# Exponential compression by a vapour jet: a wrong derivation and its repair

In a mercury vapour pump a jet of vapour drags air toward the foreline, while diffusion carries air back toward the inlet. The ratio of foreline to inlet air density at which the two transports cancel is the zero-flow compression ratio $K$. The calculation of $K$ in Section 2 is **wrong**. The later sections expose the fault, mend it and measure its effect. At each prompt marked **Predict**, write down an answer before reading on.

## 1. The model

Let the $z$ axis point from the inlet to the foreline. This is the pumping direction. The jet fills the layer $0\le z\le L$, which is unbounded in $x$ and $y$. The inlet face is $z=0$ and the foreline face is $z=L$. The vapour moves with speed $u$ at an angle $\theta$ to the pumping direction, with $0\le\theta\le\pi$, so its velocity is

$$\mathbf u=(u_x,\,0,\,u_z)=(u\sin\theta,\;0,\;u\cos\theta).$$

The premises are these.

1. The vapour has uniform number density $n_v$, velocity $\mathbf u$ and temperature $T$. Its supply and removal lie outside the model.
2. Air is a single ideal gas of number density $n$ and partial pressure $p=nk_BT$, with $k_B$ the Boltzmann constant. It is a trace, $n\ll n_v$, that leaves the vapour undisturbed, and it is neither created nor absorbed in the layer.
3. The air flux $\mathbf J$, in molecules per unit area and time, is drift with the vapour plus Fick diffusion with a constant diffusivity $D$, as written in equation (1).
4. The state is steady, and $n$ is independent of $x$ and $y$. Its values on the inlet and foreline faces are $n_0$ and $n_L$.

$$\mathbf J=n\,\mathbf u-D\,\nabla n. \tag{1}$$

*Zero flow* means that no net air crosses a plane of constant $z$. In that state we define $K=n_L/n_0$.

For $D$ we adopt the first Chapman–Enskog approximation for a trace of hard spheres in a dilute gas of other hard spheres:

$$D=\frac{3}{8\,n_v d^2}\sqrt{\frac{k_BT}{2\pi\mu}},\qquad \mu=\frac{m_a m_v}{m_a+m_v}. \tag{2}$$

Here $m_a$ and $m_v$ are the masses of an air molecule and a mercury atom, and $d$ is the distance between their centres at contact. At fixed temperature $D$ varies inversely with $n_v$.

The table fixes the example. The entries marked assumed are round parameters of a model pump, so every numerical result below belongs to that model.

| Quantity | Value | Status |
|---|---|---|
| Mass of an air molecule, $m_a$ | 29 amu | given |
| Mass of a mercury atom, $m_v$ | 200.6 amu | given |
| Air pressure at the foreline face, $p_L$ | 0.05 Pa | given |
| Contact distance, $d$ | 0.35 nm | assumed |
| Temperature, $T$ | 400 K | assumed |
| Vapour density, $n_v$ | 10²¹ m⁻³ | assumed |
| Jet speed, $u$ | 200 m/s | assumed |
| Jet angle, $\theta$ | 40° | assumed |
| Layer thickness, $L$ | 4 cm | assumed |

These give a reduced mass of 25.3 amu and a diffusivity of 0.442 m²/s. The air density at the foreline face is 9.05 × 10¹⁸ m⁻³. Its ratio to the vapour density is 0.00905, below one part in a hundred, in keeping with premise 2.

## 2. The wrong attempt

**The result of this section is wrong.** One of its five lines brings in the fault, and the lines after it inherit the fault.

**W1.** Diffusion contributes a flux $-D\,dn/dz$ along the pumping direction. Where the air density rises toward the foreline, this flux points toward the inlet.

**W2.** The vapour moves at speed $u$ and carries the air with it, so drift contributes a flux $nu$ along the pumping direction.

**W3.** At zero flow the two contributions cancel:

$$nu-D\frac{dn}{dz}=0.$$

**W4.** Dividing by $nD$ and integrating from the inlet face gives the profile and the ratio, labelled w for wrong:

$$n_{\mathrm w}(z)=n_0\,e^{uz/D},\qquad K_{\mathrm w}=e^{P},\qquad P\equiv\frac{uL}{D}.$$

**W5.** In the model pump $P$ is 18.1. The wrong compression ratio is therefore 7.12 × 10⁷, and the wrong zero-flow inlet pressure $p_L/K_{\mathrm w}$ is 7.02 × 10⁻¹⁰ Pa.

> **Predict.** Try four checks on W4: the dimensions of the exponent, the limit $u\to0$, the limit $L\to0$, and the trend with vapour density. Does any of them reveal the fault?

None does. Both $uL$ and $D$ have the dimensions of area per time, so $P$ is a pure number. A vapour at rest gives $K_{\mathrm w}=1$, and so does a layer of vanishing thickness. By equation (2), a denser vapour lowers $D$ and raises the compression. An exponent multiplied by any positive constant would pass the same four checks, so they cannot detect a missing dimensionless factor.

## 3. The symptom

> **Predict.** One parameter in the table was never used in reaching W5. Which is it, and for what value of it can you find $K$ without solving an equation?

The unused parameter is the angle $\theta$. Set $\theta=\pi/2$, so that the vapour streams parallel to the two faces. It now moves neither toward the foreline nor toward the inlet, and nothing in the flow distinguishes one face from the other. The zero-flow densities on the two faces must be equal, so $K=1$.

Line W4 still returns 7.12 × 10⁷. **This is the symptom: the formula claims full compression from a jet that blows straight across the pumping direction.** At $\theta=\pi$ it even claims that a jet aimed at the inlet piles up air at the foreline.

The symmetry argument extends to every angle. Reflect the layer in its mid-plane, $z\to L-z$. Equation (1) keeps its form, and a zero-flow state becomes another zero-flow state. The reflection reverses $u_z$ and keeps $u_x$, so it turns $\theta$ into $\pi-\theta$. It also exchanges the faces, so it turns the density ratio into its reciprocal. A correct formula must therefore obey

$$K(\theta)\,K(\pi-\theta)=1. \tag{3}$$

The wrong formula gives $e^{2P}$ for this product, which is 5.07 × 10¹⁵ in the model pump.

> **Predict.** Take the logarithm of equation (3). What does it require of $\ln K$ when $u_z$ changes sign, and can a function of the speed $u$ meet that requirement?

It requires $\ln K$ to change sign with $u_z$. The speed $u=\sqrt{u_x^2+u_z^2}$ is unchanged when $u_z$ is reversed. A nonzero exponent that contains the velocity through the speed alone therefore cannot satisfy equation (3). The place to look is the line where the speed first entered.

## 4. The faulty line

**The faulty line is W2.** It uses the total jet speed where the component toward the foreline belongs. Line W1 is the $z$ component of the diffusive flux, whereas $nu$ is the magnitude of the drift flux. Line W3 then balances a component of one vector against the magnitude of another.

> **Predict.** Mark an area $A$ on a plane of constant $z$. How many air molecules does the drift carry through it in a short time $\Delta t$?

Take $\theta<\pi/2$. The molecules carried through fill a slanted prism with base $A$ and edge $\mathbf u\,\Delta t$. The edge has length $u\,\Delta t$, but the volume of a prism is its base times its perpendicular height, and that height is $u\cos\theta\,\Delta t$. The count is $nAu\cos\theta\,\Delta t$. Dividing by $A\,\Delta t$ gives the mended line.

**W2, mended.** Drift contributes a flux $nu_z=nu\cos\theta$ along the pumping direction.

A substitution confirms the diagnosis. Put the profile of W4 into the $z$ component of equation (1):

$$J_z=n_{\mathrm w}u\cos\theta-D\frac{dn_{\mathrm w}}{dz}=-\,n_{\mathrm w}\,u\,(1-\cos\theta). \tag{4}$$

For $\theta>0$ this is negative, so the supposed zero-flow profile sends air back toward the inlet. At the model's angle a fraction 0.234 of the diffusive back-flux is left uncompensated. The flux in equation (4) also varies with $z$, so the profile violates the conservation of air in a steady state.

## 5. The mended derivation

### The zero-flow ratio

By premise 4 the density has no gradient along $x$, and the components of equation (1) are

$$J_x=nu\sin\theta,\qquad J_z=nu\cos\theta-D\frac{dn}{dz}. \tag{5}$$

Conservation of air in a steady state requires $\nabla\cdot\mathbf J=0$. Since $J_x$ is independent of $x$, this reduces to $dJ_z/dz=0$. The flux $J_z$ has the same value on every plane in the layer, and zero flow sets that value to zero.

> **Predict.** Does zero flow require $J_x$ to vanish as well? Then solve $J_z=0$ for $n(z)$.

It does not. The sideways flux moves air along planes of constant $z$, bringing as much into each volume element as it takes out, and it transfers none between the faces. The condition $J_z=0$ gives

$$\frac{d\ln n}{dz}=\frac{u\cos\theta}{D},\qquad n(z)=n_0\exp\!\left(\frac{uz\cos\theta}{D}\right).$$

Setting $z=L$ gives the result:

$$\boxed{K=\exp\!\left(\frac{u_zL}{D}\right)=\exp\!\left(\frac{uL\cos\theta}{D}\right)} \tag{6}$$

The compression is exponential because each slice of thickness $\Delta z$ multiplies the density by the same factor, $\exp(u_z\Delta z/D)$. For $u_z>0$ the density rises by a factor $e$ over each distance $D/u_z$.

Inserting equation (2) displays the dependence on the vapour:

$$\ln K=\frac{8d^2}{3}\sqrt{\frac{2\pi\mu}{k_BT}}\;n_v\,u_z\,L. \tag{7}$$

At fixed temperature and for a fixed pair of gases, $\ln K$ is proportional to $n_vu_zL$. The product $n_vu_z$ is the flux of mercury atoms toward the foreline. Equation (6) holds under premises 1 to 4, and equation (7) needs the hard-sphere diffusivity (2) in addition.

> **Predict.** Evaluate equation (6) at $\theta=0$, $\pi/2$ and $\pi$. Has the symptom gone?

The three values are $e^{P}$, $1$ and $e^{-P}$. A crosswise jet does not compress, and a reversed jet compresses toward the inlet. Since $\cos(\pi-\theta)=-\cos\theta$, equation (3) holds at every angle. The form $\exp(uL/D)$ is recovered for a jet directed along the pumping direction, where speed and component coincide.

The wrong ratio $K_{\mathrm w}$ and the mended ratio $K$ agree only at $\theta=0$, as the plot against jet angle shows on a logarithmic scale, with $P$ held at 18.1. The wrong ratio stays at 7.12 × 10⁷ for every angle, while the mended ratio falls through $1$ for a crosswise jet and reaches 1.40 × 10⁻⁸ for a reversed one. At the model's angle of 40° the two are already a factor of 68.7 apart.

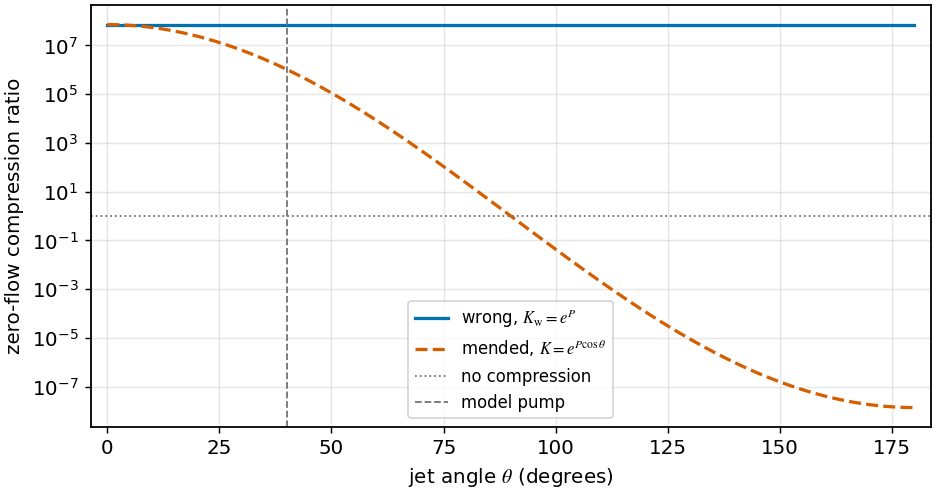

### The same result as a force balance

Define the mean velocity of the air by $\mathbf w=\mathbf J/n$. Multiplying equation (1) by $k_BT/D$ and rearranging gives

$$\nabla p=n\,\frac{k_BT}{D}\,(\mathbf u-\mathbf w).$$

The pressure gradient of the air thus balances a mean drag force $(k_BT/D)(\mathbf u-\mathbf w)$ on each molecule.

> **Predict.** In which direction does this force point at zero flow?

It points along the $z$ axis, even for an oblique jet. By equation (5) the air moves sideways with the vapour, $w_x=u_x$, so there is no sideways drag. Along the pumping direction the air is at rest, $w_z=0$, and the force is $k_BTu_z/D$. The work needed to move a molecule against this force from the foreline face to the inlet face is $W=k_BTu_zL/D$. Equation (6) is therefore the Boltzmann factor $K=\exp(W/k_BT)$, with a barrier set by $u_z$.

### A repair that fails

> **Predict.** For $\theta<\pi/2$ a streamline of the vapour crosses the layer over a distance $L/\cos\theta$. Could we keep the total speed and use this longer distance in place of $L$?

That would give $\exp(P/\cos\theta)$, which grows without bound as $\theta$ approaches $\pi/2$, where symmetry demands $K=1$. The argument assumes that the flux along a streamline vanishes. In the zero-flow state of the layer, equation (5) gives instead

$$\mathbf J\cdot\frac{\mathbf u}{u}=J_x\sin\theta=nu\sin^2\theta.$$

For an oblique jet, drift and diffusion do not cancel along the streamline. They cancel along the normal to the faces.

### Blocking the sideways flux

Replace premise 4 for the moment. Enclose the air in a rectangular box whose boundaries pass vapour but no air, and consider the state in which the whole vector $\mathbf J$ vanishes.

> **Predict.** The air can no longer move sideways. Does the total speed now set the compression along $z$?

It does not. With $\mathbf J=0$, equation (1) reads $\nabla\ln n=\mathbf u/D$, and so

$$n(x,z)=n(0,0)\exp\!\left(\frac{u_xx+u_zz}{D}\right).$$

The sideways component builds a sideways density gradient. Its factor $\exp(u_xx/D)$ is the same on both faces and cancels from the ratio of densities at equal $x$. It also cancels from the ratio of the densities averaged over the two faces. Both ratios are again given by equation (6).

### Finite flow

Return to premise 4, take $u_z>0$, and let the constant flux $J_z$ have the value $j$. The solution of equation (5) that starts from $n_0$ is

$$n(z)=\frac{j}{u_z}+\left(n_0-\frac{j}{u_z}\right)e^{u_zz/D}.$$

Setting $z=L$ and solving for $j$ gives

$$j=u_z\,\frac{Kn_0-n_L}{K-1}, \tag{8}$$

where $K$ is still the zero-flow ratio (6). The jet pumps air toward the foreline when $n_L/n_0<K$, and air flows backward when $n_L/n_0>K$. At a fixed foreline pressure, $p_L/K$ is therefore the inlet pressure at which pumping stops.

## 6. The size of the error

> **Predict.** At the model's angle $\cos\theta$ is 0.766. Is the wrong compression ratio too large by less than a factor of two, or by more than a factor of ten?

Dividing W4 by equation (6) gives the error factor

$$E=\frac{K_{\mathrm w}}{K}=\exp\!\big[P\,(1-\cos\theta)\big]. \tag{9}$$

The wrong exponent exceeds the right one by the fraction $1/\cos\theta-1$, which is 30.5 per cent. The error factor, however, depends on the difference of the exponents, which is 4.23. The wrong compression ratio is too large by a factor of **68.7**, well over ten.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Velocity in the exponent (m/s) | 200 | 153 |
| Distance for a density rise by $e$ (mm) | 2.21 | 2.89 |
| Logarithm of the compression ratio | 18.1 | 13.9 |
| Compression ratio | 7.12 × 10⁷ | 1.04 × 10⁶ |
| Zero-flow inlet pressure (Pa) | 7.02 × 10⁻¹⁰ | 4.83 × 10⁻⁸ |

The wrong attempt promises an inlet pressure lower, by the same factor $E$, than the model jet can reach.

> **Predict.** Suppose the inlet face is held at the pressure promised in W5. Which way does the air flow?

It flows backward, because $n_L/n_0=K_{\mathrm w}$ exceeds $K$. Equation (8) becomes

$$j=-\,u_zn_L\,\frac{1-1/E}{K-1},$$

a flux of 1.32 × 10¹⁵ molecules per square metre per second from the foreline into the inlet.

### Dependence on angle

With the other parameters fixed, the wrong ratio stays at 7.12 × 10⁷, while equations (6) and (9) give the following values.

| Angle $\theta$ | $\cos\theta$ | Mended ratio $K$ | Error factor $E$ |
|---|---|---|---|
| 10° | 0.985 | 5.41 × 10⁷ | 1.32 |
| 20° | 0.940 | 2.39 × 10⁷ | 2.98 |
| 40° | 0.766 | 1.04 × 10⁶ | 68.7 |
| 60° | 0.500 | 8440 | 8440 |
| 80° | 0.174 | 23.1 | 3.08 × 10⁶ |

> **Predict.** At what angle does the error reach a factor of two? Does a stronger jet tolerate a larger or a smaller tilt?

Setting $E=2$ in equation (9) gives, for $P\ge\tfrac12\ln2$,

$$\theta_2=\arccos\!\left(1-\frac{\ln2}{P}\right).$$

In the model pump this angle is 15.9°. It decreases as $P$ increases, so a stronger jet tolerates a smaller tilt before the wrong formula is off by a factor of two.

### Dependence on vapour density

> **Predict.** Double $n_v$ at fixed temperature, velocity and thickness. What happens to $K$ and to $E$? Would a test of the proportionality between $\ln K$ and $n_v$ expose the fault?

By equation (2), doubling $n_v$ halves $D$ and doubles $P$. Both $K$ and $E$ are squared: the compression ratio becomes 1.07 × 10¹² and the error factor becomes 4720. The proportionality test does not expose the fault, because both formulas give a straight line through the origin when the logarithm of the ratio is plotted against $n_v$. The lines differ in slope by the factor $\cos\theta$. A change of angle at fixed speed does separate them, since it changes $K$ and leaves $K_{\mathrm w}$ fixed.

> **Predict.** What change of vapour density, or of layer thickness, would let the tilted jet deliver the ratio promised in W5?

By equation (7), the product $n_vL$ must grow by the factor $1/\cos\theta$. At the original thickness the vapour density must rise from 10²¹ m⁻³ to 1.31 × 10²¹ m⁻³. At the original vapour density the layer must instead thicken from 4 cm to 5.22 cm. Either change raises the true exponent $u_zL/D$ from 13.9 to 18.1.